## Terminal charges of a long-channel transistor in saturation

An n-channel transistor made of stacked nanosheets has three terminals: gate, source and drain. In saturation its mobile charge has the magnitude $\tfrac23 C_{ox}V$, where $C_{ox}$ is the total oxide capacitance and $V$ the gate overdrive. The Ward–Dutton partition assigns $\tfrac25 C_{ox}V$ of it to the source and $\tfrac4{15}C_{ox}V$ to the drain. Both statements are derived here from the charge-control law, the transport law and charge conservation.

### Premises and conventions

The coordinate $x$ runs along the channel from the source at $x=0$ to the drain at $x=L$. The overdrive is $V=V_{GS}-V_T>0$, with a constant threshold voltage $V_T$. The channel potential $v(x,t)$ is measured from the source, so that $v(0,t)=0$. Terminal currents count as positive when they flow into the device.

1. **Identical sheets.** All sheets have the same geometry, threshold and mobility, and they share the source, drain and gate without series resistance. They therefore have the same $v(x,t)$, and their charges and currents add.
2. **Linear charge control.** Let $\lambda(x,t)\ge 0$ be the magnitude of the electron charge per unit channel length, summed over the sheets. In the gradual-channel description,
$$\lambda=c\,(V-v),\qquad c=\frac{C_{ox}}{L},$$
with $c$ independent of position and voltage.
3. **Constant mobility.** The conventional current from drain to source through the cross-section at $x$ is
$$I(x,t)=\mu\,\lambda\,\frac{\partial v}{\partial x},$$
with constant $\mu$.
4. **Charge conservation.** Electrons enter and leave the channel through its two ends, without generation or recombination. The gate carries no direct current, and its charge balances the channel charge. Gate charge is counted from the state with $\lambda=0$ everywhere.
5. **Quasi-static operation.** When the charges are evaluated, $\lambda$ has the steady-state profile that belongs to the instantaneous terminal voltages.
6. **Saturation.** At $V_{DS}=V$ the charge density at the drain end vanishes. For $V_{DS}>V$ the charge profile stays the one reached at $V_{DS}=V$, and the channel length stays $L$.

### From charge conservation to the partition

A conventional current from drain to source carries electrons toward increasing $x$. The magnitude of the electron charge crossing $x$ per unit time in this direction is $I$, so conservation reads
$$\frac{\partial\lambda}{\partial t}=-\frac{\partial I}{\partial x}.$$
Integration from the source to $x$ gives
$$I(x,t)=I(0,t)-\frac{d}{dt}\int_0^x\lambda(x',t)\,dx'.$$
Now average this equation over the channel. In the double integral, the charge at $x'$ contributes for every $x$ between $x'$ and $L$, hence with the weight $L-x'$:
$$\frac1L\int_0^L I\,dx=I(0,t)-\frac{d}{dt}\int_0^L\left(1-\frac{x}{L}\right)\lambda\,dx.$$
Call the left side $I_T$. The current at the source end is then
$$I(0,t)=I_T+\frac{d}{dt}\int_0^L\left(1-\frac{x}{L}\right)\lambda\,dx.$$
At the drain end, $I(L,t)=I(0,t)-\frac{d}{dt}\int_0^L\lambda\,dx$, which gives
$$I(L,t)=I_T-\frac{d}{dt}\int_0^L\frac{x}{L}\,\lambda\,dx.$$

The average $I_T$ depends on the end values of $\lambda$ alone. Since $V$ is the same at every $x$, premise 2 gives $\partial v/\partial x=-(1/c)\,\partial\lambda/\partial x$. Premise 3 becomes
$$I=-\frac{\mu}{2c}\frac{\partial\lambda^2}{\partial x},\qquad
I_T=\frac{\mu}{2cL}\left[\lambda(0,t)^2-\lambda(L,t)^2\right].$$
The end values are fixed by the instantaneous terminal voltages, so $I_T$ is the steady-state current at those voltages. The remaining terms are time derivatives of charges.

The current into the drain terminal is $i_D=I(L,t)$, and the current into the source terminal is $i_S=-I(0,t)$. Therefore
$$i_D=I_T+\frac{dQ_D}{dt},\qquad i_S=-I_T+\frac{dQ_S}{dt},$$
with the Ward–Dutton charges
$$Q_D=-\int_0^L\frac{x}{L}\,\lambda\,dx,\qquad
Q_S=-\int_0^L\left(1-\frac{x}{L}\right)\lambda\,dx.$$
The minus signs express the negative charge of the electrons. The gate charge is $Q_G=\int_0^L\lambda\,dx$, and the three terminal charges add to zero.

### The steady-state profile

In steady state $I$ does not depend on $x$, so $\lambda^2$ is linear in $x$. Its end values follow from premise 2. At the source, $\lambda(0)=cV$. At the drain, for $0\le V_{DS}\le V$,
$$\lambda(L)=c\,(V-V_{DS})=r\,cV,\qquad r=1-\frac{V_{DS}}{V}.$$
The straight line through the two values of $\lambda^2$ gives
$$u(x)\equiv\frac{\lambda(x)}{cV}=\sqrt{1-(1-r^2)\frac{x}{L}}.$$
The positive root is taken because $\lambda$ is a magnitude.

### The charge integrals

For $0\le r<1$ the profile can be inverted, and $u$ can serve as the integration variable:
$$\frac{x}{L}=\frac{1-u^2}{1-r^2},\qquad
\frac{dx}{L}=-\frac{2u\,du}{1-r^2}.$$
As $x$ goes from $0$ to $L$, $u$ falls from $1$ to $r$. Reversing the limits absorbs the minus sign. With $cL=C_{ox}$, the magnitude of the total channel charge is
$$|Q_I|=C_{ox}V\,\frac{2}{1-r^2}\int_r^1u^2\,du
=\frac23\,C_{ox}V\,\frac{1-r^3}{1-r^2}.$$

The drain charge contains the additional weight $x/L=(1-u^2)/(1-r^2)$:
$$|Q_D|=C_{ox}V\,\frac{2}{(1-r^2)^2}\int_r^1(1-u^2)\,u^2\,du
=\frac{2\,C_{ox}V}{(1-r^2)^2}\left[\frac{1-r^3}{3}-\frac{1-r^5}{5}\right].$$

For the source charge the weight is $1-x/L=(u^2-r^2)/(1-r^2)$:
$$|Q_S|=C_{ox}V\,\frac{2}{(1-r^2)^2}\int_r^1(u^2-r^2)\,u^2\,du
=\frac{2\,C_{ox}V}{(1-r^2)^2}\left[\frac{1-r^5}{5}-\frac{r^2(1-r^3)}{3}\right].$$

As $r\to1$, which means $V_{DS}\to0$, the source and drain charges each tend to $\tfrac12C_{ox}V$. This is the equal division required by a uniform channel.

### Saturation

At $V_{DS}=V$ one has $r=0$, and the profile becomes $\lambda=cV\sqrt{1-x/L}$. Setting $r=0$ in the three integrals gives
$$|Q_I|=\frac23\,C_{ox}V,$$
$$|Q_S|=\frac25\,C_{ox}V,\qquad
|Q_D|=2\left(\frac13-\frac15\right)C_{ox}V=\frac4{15}\,C_{ox}V.$$
The parts add up to the total, because $\tfrac25+\tfrac4{15}=\tfrac23$. The source receives $\tfrac35$ of the channel charge and the drain $\tfrac25$. With signs,
$$Q_G=\frac23C_{ox}V,\qquad Q_S=-\frac25C_{ox}V,\qquad Q_D=-\frac4{15}C_{ox}V.$$
By premise 6 the same values hold for $V_{DS}>V$.

The step from the charge integrals at general $r$ to their saturation values is plotted against $V_{DS}/V$ at fixed overdrive $V$, with the charge magnitudes in units of $C_{ox}V$. The source and drain charges start from the common value $\tfrac12$ and separate as $V_{DS}$ rises, because the drain charge falls more strongly. From $V_{DS}=V$ on, all three curves are flat, at $\tfrac23$ for the channel, $\tfrac25$ for the source and $\tfrac4{15}$ for the drain.

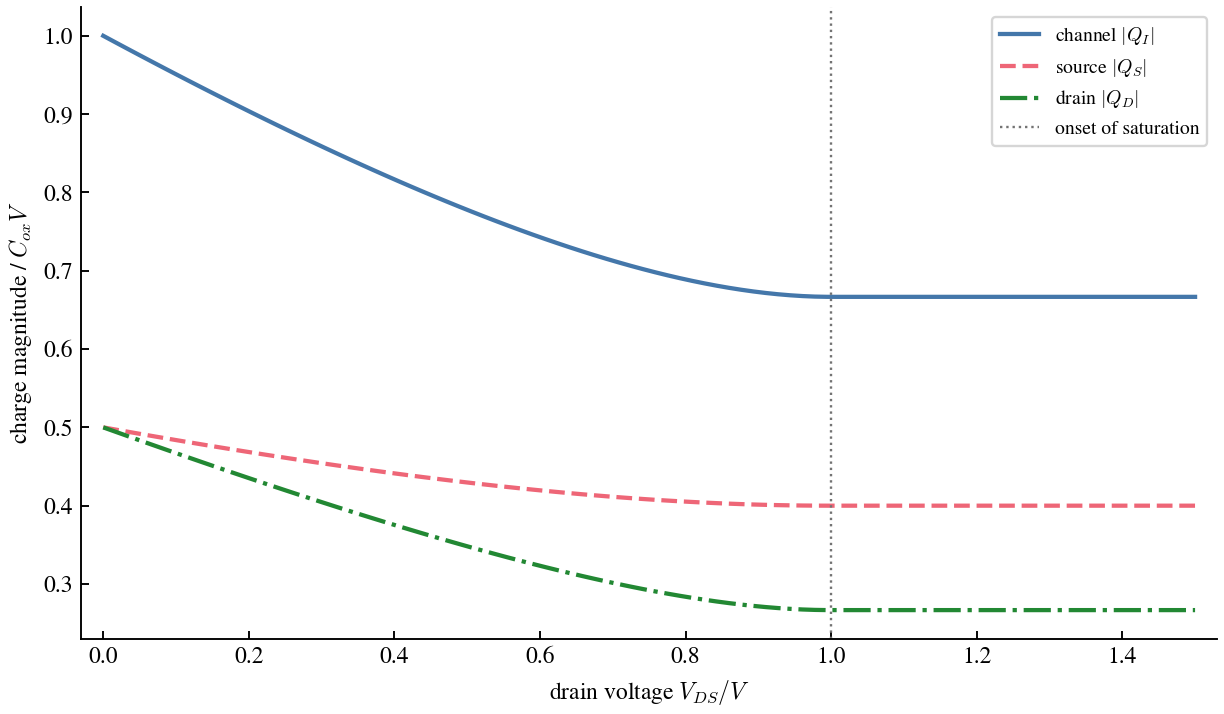

The intrinsic capacitances for $V_{DS}>V$ follow by differentiation with respect to one terminal potential while the others are fixed. With $V=V_G-V_S-V_T$,
$$\frac{\partial Q_G}{\partial V_G}=\frac23C_{ox},\qquad
-\frac{\partial Q_G}{\partial V_D}=0,\qquad
-\frac{\partial Q_D}{\partial V_G}=\frac4{15}C_{ox}.$$
The last two differ: the drain potential does not change the gate charge, whereas the gate potential changes the drain charge.

### Illustration: three stacked nanosheets

Consider a model transistor with 3 identical sheets of rectangular cross-section, each of width $w=$ 30 nm and thickness $t_s=$ 5 nm. The gate surrounds each sheet, and the channel length is $L=$ 1000 nm. The gate capacitance per unit area, taken as uniform around the perimeter, is assumed to be $C_A=$ 0.025 F/m². The threshold voltage is assumed to be $V_T=$ 0.3 V. The applied voltages are $V_{GS}=$ 0.7 V and $V_{DS}=$ 0.7 V.

The overdrive is $V=V_{GS}-V_T=$ 0.400 V. It is smaller than $V_{DS}$, so the device is in saturation. With $N$ sheets of perimeter $2(w+t_s)$, the total oxide capacitance is
$$C_{ox}=N\,C_A\,2(w+t_s)\,L,$$
which gives 5.25 × 10⁻¹⁵ F. The terminal charges of the model are:

| Quantity | Expression | Value in C |
|---|---|---|
| Gate charge $Q_G$ | $\tfrac23C_{ox}V$ | 1.40 × 10⁻¹⁵ |
| Source charge $Q_S$ | $-\tfrac25C_{ox}V$ | −8.40 × 10⁻¹⁶ |
| Drain charge $Q_D$ | $-\tfrac4{15}C_{ox}V$ | −5.60 × 10⁻¹⁶ |

The channel charge corresponds to 8740 electrons in the whole stack, or 2910 per sheet. The intrinsic gate capacitance $\partial Q_G/\partial V_G=\tfrac23C_{ox}$ is 3.50 × 10⁻¹⁵ F.